# Auger energy budget after core ionisation in a resist

A photon that removes a core electron from a resist centre can release two electrons: the photoelectron, and an Auger electron emitted when a valence electron fills the core hole. For photon energy $h\nu$, core binding energy $B$ and two-hole energy $E_2$, the two kinetic energies add up to $h\nu-E_2$. The core binding energy sets how this sum is divided and whether the decay is open.

## Premises and conventions

1. One photon of energy $h\nu$ is absorbed by a centre in its ground state, of energy $E_g$.
2. The nuclei stay at their ground-state positions during both emissions and take up no energy.
3. The first emission leaves one core hole, with energy $E_c$. The second leaves two valence holes and no core hole, with energy $E_d$.
4. An electron at rest in the vacuum, far from the centre, has energy zero. The kinetic energies $K_p$ (photoelectron) and $K_A$ (Auger electron) are those far from the centre, before any loss to the surrounding resist.
5. No other particle carries energy away.

The energies of the ionised states are counted from the ground state:

$$B=E_c-E_g,\qquad E_2=E_d-E_g .$$

Both are positive when energy must be supplied to create the holes. Let $I_1$ and $I_2$ be the energies needed to create each valence hole alone, on the same vacuum scale. The interaction energy $U$ is defined by

$$U=E_2-I_1-I_2,\qquad\text{so}\qquad E_2=I_1+I_2+U .$$

A positive $U$ means that the two holes together cost more than the two holes created separately. By this definition, $U$ contains their repulsion and every change in the response of the other electrons.

## The two-hole energy in a small model

A model with two valence spin-orbitals shows how the one-hole energies enter. Let a hole in spin-orbital 1 cost $e_1$ and a hole in spin-orbital 2 cost $e_2$. Let a real coupling $t$ move a hole between them, and let $U$ be the extra energy when both holes are present. In the order no hole, hole in 1, hole in 2, both holes, the Hamiltonian is

$$H=\begin{pmatrix}0&0&0&0\\0&e_1&t&0\\0&t&e_2&0\\0&0&0&e_1+e_2+U\end{pmatrix}.$$

The last state has no coupling to another two-hole state: each spin-orbital already holds a hole, and the Pauli principle forbids a second one there.

The one-hole energies are the eigenvalues of the middle block,

$$I_{1,2}=\frac{e_1+e_2}{2}\mp\sqrt{\left(\frac{e_1-e_2}{2}\right)^2+t^2}.$$

The square roots cancel in the sum, which gives $I_1+I_2=e_1+e_2$. The two-hole energy is therefore

$$E_2=e_1+e_2+U=I_1+I_2+U .$$

The coupling changes the individual one-hole energies but leaves their sum unchanged. The energies to insert in the budget are thus the eigenvalues $I_1$ and $I_2$, with the coupling already included.

## Energy balance of each emission

**Photoemission.** Before absorption, the energy is $E_g+h\nu$. Afterwards it is $E_c+K_p$. Conservation of energy gives

$$E_g+h\nu=E_c+K_p .$$

Subtracting $E_c$ and using the definition of $B$,

$$K_p=h\nu-(E_c-E_g)=h\nu-B .$$

A photoelectron with positive kinetic energy requires $h\nu>B$.

**Auger emission.** The photoelectron has left with its energy $K_p$. The remaining ion starts with energy $E_c$ and ends as a centre with two valence holes plus an Auger electron:

$$E_c=E_d+K_A .$$

Adding and subtracting $E_g$ gives

$$K_A=(E_c-E_g)-(E_d-E_g)=B-E_2=B-I_1-I_2-U .$$

The photon energy has dropped out. At fixed $B$ and $E_2$, raising $h\nu$ raises the photoelectron energy by the same amount and leaves the Auger energy unchanged.

**Condition for the decay.** An Auger electron that reaches the vacuum with positive kinetic energy requires

$$B>E_2,\qquad\text{or equivalently}\qquad U<B-I_1-I_2 .$$

This is the energy condition for one specified final state. If several two-hole states are possible, each has its own $E_2$ and its own condition. A nonzero rate also requires a nonzero transition matrix element.

## The sum and its division

Adding the two kinetic energies,

$$K_p+K_A=(h\nu-B)+(B-E_2)=h\nu-E_2 .$$

The core binding energy cancels. At fixed $h\nu$ and fixed final state,

$$\frac{\partial K_p}{\partial B}=-1,\qquad
\frac{\partial K_A}{\partial B}=+1,\qquad
\frac{\partial(K_p+K_A)}{\partial B}=0 .$$

A deeper core level therefore transfers energy from the photoelectron to the Auger electron.

The same sum follows from the initial and final states alone:

$$E_g+h\nu=E_d+K_p+K_A .$$

This balance contains no core-hole energy. It remains valid if the finite life of the core hole blurs the individual energies, or if the two electrons exchange energy on their way out. Their sum is fixed by the photon and the final state.

For both emissions to be open, $B$ must satisfy

$$E_2<B<h\nu .$$

Within this window, the Auger electron carries the fraction

$$a=\frac{K_A}{K_p+K_A}=\frac{B-E_2}{h\nu-E_2}$$

of the combined kinetic energy. This fraction rises linearly from 0 at the lower edge to 1 at the upper edge. Equal energies follow from $h\nu-B=B-E_2$, hence

$$B_{\mathrm{eq}}=\frac{h\nu+E_2}{2}.$$

For $B<B_{\mathrm{eq}}$ the photoelectron is the faster of the two. For $B>B_{\mathrm{eq}}$ the Auger electron is.

## Comparison with direct valence ionisation

If the same photon instead creates the single valence hole of energy $I_1$, it releases one electron with kinetic energy $h\nu-I_1$. The difference from the core route is

$$(h\nu-I_1)-(h\nu-E_2)=E_2-I_1=I_2+U .$$

The core route releases a second electron. For $I_2+U>0$, it also leaves less total kinetic energy, because the second hole and its interaction with the first must be paid for. The photon energy is fully accounted for in both routes:

$$h\nu=(h\nu-I_1)+I_1,\qquad h\nu=K_p+K_A+E_2 .$$

## One reference level for all energies

Binding energies may be counted from a level other than the vacuum. Let the new level lie $\Delta$ below the vacuum. Creating one hole then means moving one electron to this lower level, which costs $\Delta$ less. Creating two holes costs $2\Delta$ less:

$$B'=B-\Delta,\qquad I_i'=I_i-\Delta,\qquad E_2'=E_2-2\Delta .$$

The interaction energy is unchanged:

$$U'=E_2'-I_1'-I_2'=E_2-I_1-I_2=U .$$

Electron energies counted from the new level are

$$h\nu-B'=K_p+\Delta,\qquad B'-E_2'=K_A+\Delta .$$

Their sum is $h\nu-E_2+2\Delta$, since each of the two electrons is counted from a level lower by $\Delta$. If $B'$ is combined with the vacuum-referenced $E_2$ by mistake, the calculated Auger energy becomes $B'-E_2=K_A-\Delta$, which is too small by $\Delta$.

The shift also states what "open" means in a film. Suppose that the resist has a conduction-band edge at $\Delta=\chi>0$ below the vacuum. An Auger electron can enter the band above this edge if $B'>E_2'$, that is, if

$$B>E_2-\chi .$$

For $E_2-\chi<B\le E_2$, energy conservation allows release into the conduction band but not emission into the vacuum with positive kinetic energy. The condition $B>E_2$ belongs to the vacuum scale.

## A spin-orbit doublet

A $d$ core hole has two fine-structure levels, with total angular momentum quantum numbers $5/2$ and $3/2$. Let their binding energies be $B$ and $B+s$, and let both decay to the same final state. Let a fraction $p$ of the events start from the first level and $1-p$ from the second.

The mean binding energy is $B+(1-p)s$. The deviations from this mean are $-(1-p)s$ and $ps$, so the variance is

$$\operatorname{Var}(B)=p(1-p)^2s^2+(1-p)p^2s^2=p(1-p)s^2 .$$

The photoelectron energy deviates from its mean by the opposite of the deviation in binding energy. The Auger energy deviates by the same amount as the binding energy. Their covariance is therefore

$$\operatorname{Cov}(K_p,K_A)=-p(1-p)s^2 .$$

Each kinetic energy has variance $p(1-p)s^2$, so the variance of the sum is

$$\operatorname{Var}(K_p+K_A)=2p(1-p)s^2-2p(1-p)s^2=0 .$$

The doublet splits both electron energies, but it does not split their sum.

## A bound on further ionisations

The division of energy can matter even though the sum does not depend on it. Suppose that each further ionisation in the surrounding resist stores at least an energy $W$, and that the resist returns no energy to the electrons. If an electron of initial kinetic energy $K$ and its secondaries cause $n$ ionisations, then the stored energy is at least $nW$. The final kinetic energies cannot be negative, so

$$nW\le K,\qquad n\le\left\lfloor\frac{K}{W}\right\rfloor ,$$

where $\lfloor x\rfloor$ is the largest integer not above $x$. If the two cascades do not exchange energy, their combined bound is

$$n_{\mathrm{sep}}=\left\lfloor\frac{K_p}{W}\right\rfloor+\left\lfloor\frac{K_A}{W}\right\rfloor .$$

Write $K_p/W=m+r$ and $K_A/W=l+q$, with integers $m,l$ and remainders $0\le r,q<1$. Then

$$\left\lfloor\frac{K_p+K_A}{W}\right\rfloor=m+l+\lfloor r+q\rfloor
=n_{\mathrm{sep}}+\lfloor r+q\rfloor .$$

Since $0\le r+q<2$, the last term is 0 or 1. Treating the combined energy as if it belonged to one electron can therefore raise the bound by one ionisation.

## Numerical illustration: tellurium 4d ionisation at 92 eV

Consider a model resist centre containing tellurium, exposed to photons of 92 eV. All its material parameters are assumed, on the vacuum scale:

- binding energy of the $4d_{5/2}$ level: 46 eV
- additional binding energy of the $4d_{3/2}$ level: 1.5 eV
- valence-hole energies: $I_1=$ 10 eV and $I_2=$ 11 eV
- interaction energy: $U=$ 7 eV
- minimum energy stored per further ionisation: $W=$ 10 eV

The two-hole energy is $E_2=I_1+I_2+U=$ 28 eV. Both core levels lie above this energy and below the photon energy, so both emissions are energetically open.

| Quantity | $4d_{5/2}$ | $4d_{3/2}$ |
|---|---:|---:|
| Binding energy $B$ (eV) | 46 | 47.5 |
| Photoelectron energy $h\nu-B$ (eV) | 46 | 44.5 |
| Auger energy $B-E_2$ (eV) | 18 | 19.5 |
| Sum (eV) | 64 | 64 |
| Auger share of the sum (%) | 28.1 | 30.5 |

The energies of the two electrons would be equal at $B_{\mathrm{eq}}=$ 60 eV. Both assumed core levels lie below this value, so the photoelectron is the faster electron in each case.

Raising $B$ through the window $E_2<B<h\nu$ transfers energy from the photoelectron to the Auger electron, as the plot of both kinetic energies and their sum against $B$ shows for fixed $h\nu=$ 92 eV and $E_2=$ 28 eV. The two sloping lines cross at $B_{\mathrm{eq}}$, to the right of the marked $4d_{5/2}$ level, while the sum stays at 64 eV throughout.

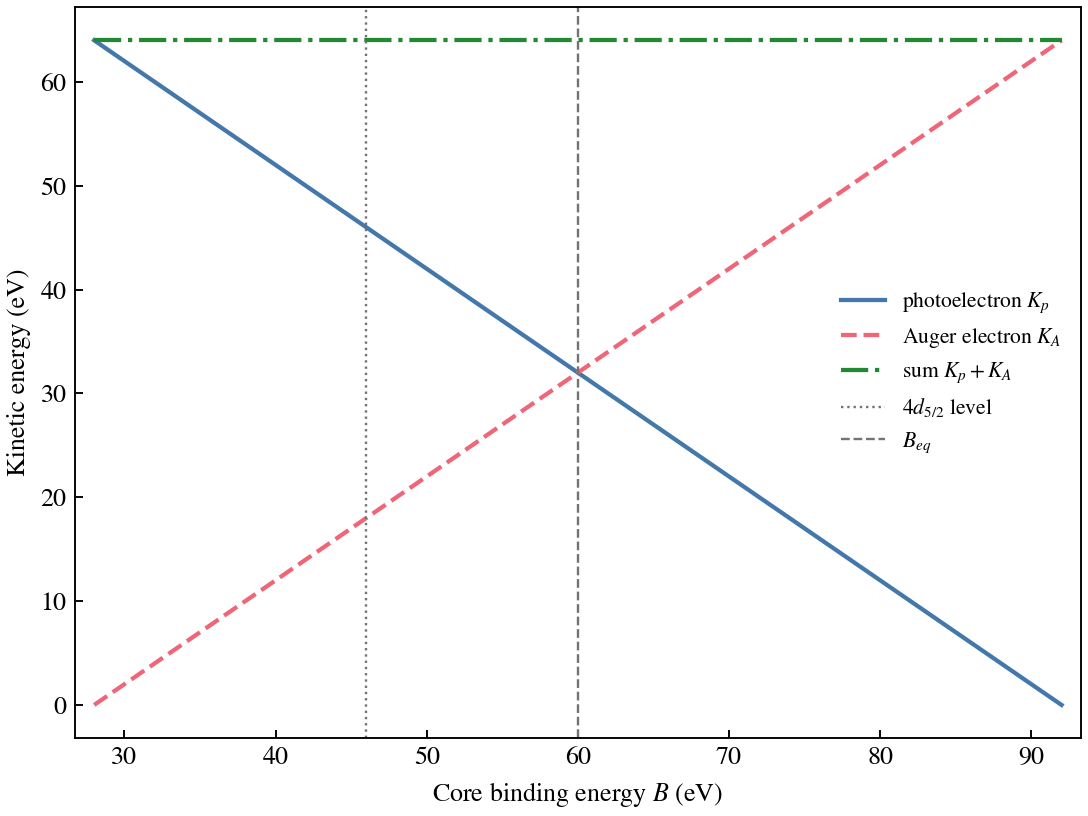

The kinetic energy sum is 69.6 % of the photon energy. The remaining 30.4 % is stored in the two-hole state. Direct ionisation of the first valence level would give one electron of 82 eV, which exceeds the sum in the core route by $I_2+U=$ 18 eV.

Assigning the whole sum to one electron would give a bound of 6 further ionisations. For either core level, the separate cascades give 5. In this model, the doublet changes the two electron energies but neither their sum nor the bound on further ionisations.